# Swing degradation of a cycled cell from interface states

Program/erase cycling creates electron states at the interface between channel and tunnel oxide. During a read sweep these states take up charge that the control gate must supply, so the current rises less steeply with gate voltage. The problems below derive the resulting increase of the subthreshold swing,

$$\Delta S=\ln(10)\,\frac{kT}{q}\,q^2D_{it}\left(\frac1{C_t}+\frac1{C_{pp}}\right),$$

and apply it to a planar NAND cell.

**Conventions**

- The cell has an n-type channel on a p-type body. Source and body are grounded, and $q>0$ is the elementary charge.
- $V_C$ and $V_F$ are the potentials of control gate and floating gate. The surface potential $\psi_s$ is the potential of the channel surface relative to the neutral body.
- All charges and capacitances are per channel area. $C_t$ belongs to the tunnel oxide. $C_{pp}$ is the full capacitance between floating gate and control gate, divided by the channel area.
- $D_{it}$ is the density of interface states created by cycling, per area and per energy.
- The swing is $S=dV_C/d\log_{10}I$, in volts per decade of current.

**Premises**

- The floating gate is an equipotential. It couples to the control gate and the channel alone, and its charge stays fixed during a sweep.
- Drain coupling is neglected, and the charge is uniform over the channel area.
- The other cells of the string are switched on, so the selected cell sets the current.

## Problem 1: From surface potential to control-gate voltage

The silicon side, meaning the silicon together with its interface states, carries charge $Q_s$. The floating gate carries $Q_F$. A fixed charge sheet $Q_{ox}$ lies in the tunnel oxide at distance $d$ from the floating gate, and the interpoly dielectric is free of charge. Express $V_C$ through $\psi_s$ and $Q_s$.

### Solution

Let the tunnel oxide have thickness $t$ and permittivity $\varepsilon$, so that $C_t=\varepsilon/t$. Count the field as positive when it points from the floating gate to the silicon. By Gauss's law the field is $-Q_s/\varepsilon$ between silicon and sheet, and $-(Q_s+Q_{ox})/\varepsilon$ between sheet and floating gate. Adding the two voltage drops gives

$$V_F=\psi_s+a-\frac{Q_s}{C_t}-\frac{Q_{ox}\,d}{\varepsilon},$$

where the constant $a$ holds the work-function difference.

The whole stack is neutral, so the control gate carries $-(Q_s+Q_{ox}+Q_F)$. This charge sits on $C_{pp}$, and with a second work-function constant $b$

$$V_C=V_F+b-\frac{Q_s+Q_{ox}+Q_F}{C_{pp}}.$$

Insert $V_F$ and collect everything that stays fixed during the sweep in one constant $K$:

$$V_C=K+\psi_s-\frac{Q_s}{C_{ser}},\qquad \frac1{C_{ser}}=\frac1{C_t}+\frac1{C_{pp}}.$$

The silicon-side charge acts through the two dielectrics in series. The charges $Q_F$ and $Q_{ox}$ enter through $K$, so they shift the curve $V_C(\psi_s)$ without changing its slope.

## Problem 2: The capacitance of a flat density of states

The interface states have constant density $D_{it}$ from energy $-W_1$ to $W_2$, measured from the intrinsic level at the surface. The sweep is slow enough for their occupation to follow the Fermi level of source and body. Find $C_{it}=-dQ_{it}/d\psi_s$.

### Solution

In the neutral body the Fermi level lies $q\phi_F$ below the intrinsic level. At the surface the bands are lowered by $q\psi_s$, so there the Fermi level lies at

$$\eta=q\psi_s-q\phi_F$$

above the intrinsic level. With the Fermi function $f(E)=1/(1+e^{(E-\eta)/kT})$, the number of electrons in the states is

$$n_{it}=D_{it}\int_{-W_1}^{W_2}f(E)\,dE
=D_{it}\,kT\,\ln\frac{1+e^{(\eta+W_1)/kT}}{1+e^{(\eta-W_2)/kT}} .$$

An acceptor-type state has charge $-q$ when filled and zero when empty. A donor-type state has zero charge when filled and $+q$ when empty. In both cases one more electron changes the charge by $-q$, so $Q_{it}=\text{const}-q\,n_{it}$ for any mixture of the two. Since $d\eta/d\psi_s=q$,

$$C_{it}=q^2\frac{dn_{it}}{d\eta}=q^2D_{it}\,\bigl[f(-W_1)-f(W_2)\bigr].$$

The bracket falls short of 1 by $[1-f(-W_1)]+f(W_2)$. If the Fermi level stays at least $\delta$ away from both ends of the distribution, each of these terms is smaller than $e^{-\delta/kT}$, and the shortfall is smaller than $2e^{-\delta/kT}$. For an assumed distance of 0.2 eV at 300 K this bound is 0.087 percent. From here on the bracket is set to 1:

$$C_{it}=q^2D_{it}.$$

**Units.** One electronvolt is $q$ times one volt. A density quoted per cm² and eV is therefore multiplied once by the charge in coulombs to give $C_{it}$ in F/cm². The second factor $q$ is used up in converting the electronvolt to joules.

## Problem 3: The swing and its increase

In weak inversion the current is taken as $I=I_0e^{q\psi_s/kT}$, with the same constant $I_0$ before and after cycling. The mobile charge is neglected in $Q_s$, which leaves the depletion charge $Q_d$ and the interface charge $Q_{it}$. Find the swing, and find how much the generated states add to it.

### Solution

The current law gives $d\log_{10}I=q\,d\psi_s/(kT\ln 10)$, hence

$$S=\ln(10)\,\frac{kT}{q}\,\frac{dV_C}{d\psi_s}.$$

Define the depletion capacitance $C_d=-dQ_d/d\psi_s$. Differentiating the result of Problem 1 gives

$$\frac{dV_C}{d\psi_s}=1-\frac{1}{C_{ser}}\frac{dQ_s}{d\psi_s}=1+\frac{C_d+C_{it}}{C_{ser}},$$

$$S=\ln(10)\,\frac{kT}{q}\left[1+(C_d+C_{it})\left(\frac1{C_t}+\frac1{C_{pp}}\right)\right].$$

Compare the fresh and the cycled cell at the same current. Since $I_0$ is the same, $\psi_s$ is the same, and so is $C_d$. The terms with 1 and $C_d$ cancel in the difference:

$$\Delta S=\ln(10)\,\frac{kT}{q}\,q^2D_{it}\left(\frac1{C_t}+\frac1{C_{pp}}\right).$$

States that were present before cycling add the same term to both swings and cancel too, provided cycling leaves them unchanged. This is why $D_{it}$ counts the generated states.

## Problem 4: What the coupling ratio does

Suppose the floating gate could be contacted and swept directly. Its swing would be $S_F=dV_F/d\log_{10}I$. Let $\alpha=C_{pp}/(C_t+C_{pp})$ be the coupling ratio. Does division by $\alpha$ turn $S_F$ into the swing $S$ at the control gate? Does it turn $\Delta S_F$ into $\Delta S$?

### Solution

Write $s_0=\ln(10)\,kT/q$ and $C=C_d+C_{it}$. The expression for $V_F$ in Problem 1 gives

$$S_F=s_0\left(1+\frac{C}{C_t}\right).$$

The series capacitance is $C_{ser}=C_tC_{pp}/(C_t+C_{pp})=\alpha C_t$, so

$$S=s_0\left(1+\frac{C}{\alpha C_t}\right).$$

For the increase, division by $\alpha$ is correct:

$$\Delta S=s_0\frac{C_{it}}{\alpha C_t}=\frac{\Delta S_F}{\alpha}.$$

For the whole swing it gives too much:

$$\frac{S_F}{\alpha}-S=s_0\left(\frac1\alpha-1\right)=s_0\,\frac{C_t}{C_{pp}}>0.$$

The reason lies in how the floating gate follows the control gate. At a common surface potential,

$$\frac{dV_F}{dV_C}=\frac{S_F}{S}=\alpha\,\frac{C_t+C}{\alpha C_t+C}>\alpha .$$

The ratio $\alpha$ describes a floating gate above a channel of fixed potential. In weak inversion the surface potential rises during the sweep and lifts the floating gate with it.

## Problem 5: Separating stretch-out from a rigid shift

Cycling also changes the fixed oxide charge, which moves the whole curve. The control-gate voltage is read at two subthreshold currents, $I_1$ and $I_2=10^mI_1$, before and after cycling. The voltage at $I_1$ has shifted by $\delta_1$ and the voltage at $I_2$ by $\delta_2$. Extract $D_{it}$.

### Solution

By Problem 2 the generated states carry $Q_{it}=\text{const}-q^2D_{it}\psi_s$. Insert this into the result of Problem 1 and subtract the fresh curve from the cycled one at equal $\psi_s$. The depletion charge cancels, and

$$\delta(\psi_s)=\Delta K+\frac{q^2D_{it}}{C_{ser}}\,\psi_s .$$

The constant $\Delta K$ collects the changes of oxide charge and floating-gate charge, together with the constant part of the interface charge. Between the two currents the surface potential rises by $m\ln(10)\,kT/q$, so

$$\delta_2-\delta_1=\frac{q^2D_{it}}{C_{ser}}\,m\ln(10)\,\frac{kT}{q}=m\,\Delta S .$$

The rigid shift has dropped out. Solving for the density gives

$$D_{it}=\frac{C_{ser}\,(\delta_2-\delta_1)}{m\ln(10)\,q\,kT}.$$

The relation holds over the full span of $m$ decades although $C_d$ varies along it, because $C_d$ has cancelled at each surface potential. It requires $D_{it}$ to be flat over the energies that the Fermi level crosses.

## Problem 6: A planar NAND cell after cycling

A model cell is read at 300 K after 10000 program/erase cycles. Its parameters are assumed:

| Assumed parameter | Value |
|---|---|
| relative permittivity of both dielectrics | 3.9 |
| tunnel-oxide thickness | 8 nm |
| equivalent interpoly thickness | 12 nm |
| interpoly area divided by channel area, $g$ | 2.5 |
| generated density $D_{ref}$ after 1000 cycles | 2.0 × 10¹¹ per cm² and eV |
| exponent $p$ of the growth law | 0.5 |
| depletion capacitance at the read current | 0.0010 F/m² |
| channel length and width | 40 nm and 40 nm |

The density is assumed to grow with the number of cycles $N$ as $D_{it}=D_{ref}(N/N_{ref})^p$, where $N_{ref}$ is the cycle number that belongs to $D_{ref}$. The fresh cell is assumed free of interface states. Find the swing before and after cycling, and the number of electrons behind the change.

### Solution

**Capacitances.** With relative permittivity $\kappa$ and thicknesses $t_t$ and $t_{pp}$,

$$C_t=\frac{\kappa\varepsilon_0}{t_t},\qquad C_{pp}=g\,\frac{\kappa\varepsilon_0}{t_{pp}} .$$

The factor $g$ refers the interpoly capacitance to the channel area. The values are 0.00432 F/m² for $C_t$ and 0.00719 F/m² for $C_{pp}$. In series they give 0.00270 F/m².

**Interface states.** The growth law gives a density of 6.32 × 10¹¹ per cm² and eV after 10000 cycles. The corresponding capacitance $q^2D_{it}$ is 0.00101 F/m².

**Swing.** The factor $\ln(10)\,kT/q$ is 59.5 mV per decade. The results of Problem 3 then give:

| Quantity | mV per decade |
|---|---|
| increase from the term $1/C_t$ | 14.0 |
| increase from the term $1/C_{pp}$ | 8.38 |
| total increase $\Delta S$ | 22.4 |
| swing of the fresh cell | 81.6 |
| swing of the cycled cell | 104 |

Leaving out the interpoly term would reduce the increase by the factor $\alpha$, which is 0.625 here. Dividing the whole floating-gate swing by $\alpha$ would instead overstate the cell's swing by 35.7 mV per decade, as shown in Problem 4.

How does the swing grow during cycling, and how much of the growth is missed without the interpoly term? The plot shows $S$ against $N$ at 300 K for the assumed growth law, with the cell parameters of the table held fixed; the lower curve omits the term $1/C_{pp}$ from the increase only. The swing rises steeply at first, reaching half of its final increase after a quarter of the cycles, while the gap between the curves keeps widening.

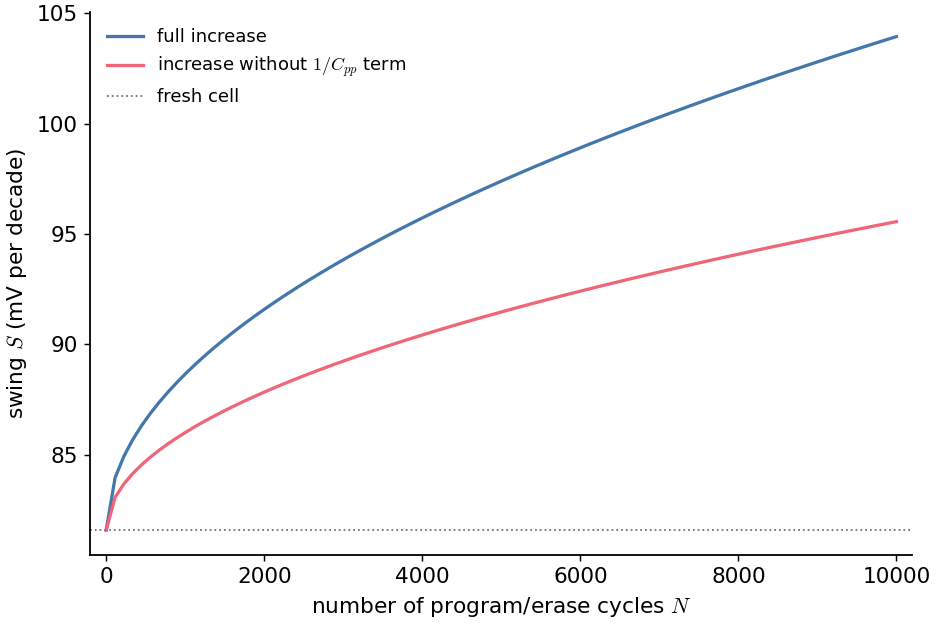

**Stretch-out.** Over three decades of subthreshold current, the cycled cell needs 67.1 mV more control-gate voltage than the fresh one. This is the difference $\delta_2-\delta_1$ of Problem 5 for $m=3$.

**Electron count.** During one decade the Fermi level crosses an energy $kT\ln 10$ at the interface. For channel area $A$ the states capture on average

$$n=A\,D_{it}\,kT\ln 10$$

electrons, which is 0.602 for this cell. By Problem 1, one electron spread over the channel area raises the required control-gate voltage by $q/(A\,C_{ser})$, or 37.1 mV. The product of the two is again $\Delta S$.

The mean count is below one electron per decade. Since $V_C$ depends linearly on $Q_s$ at fixed $\psi_s$, averaging the charge over many cells of this model also averages the voltage. The increase of 22.4 mV per decade is therefore the mean over such cells, while the charge in a single cell changes in steps of one electron.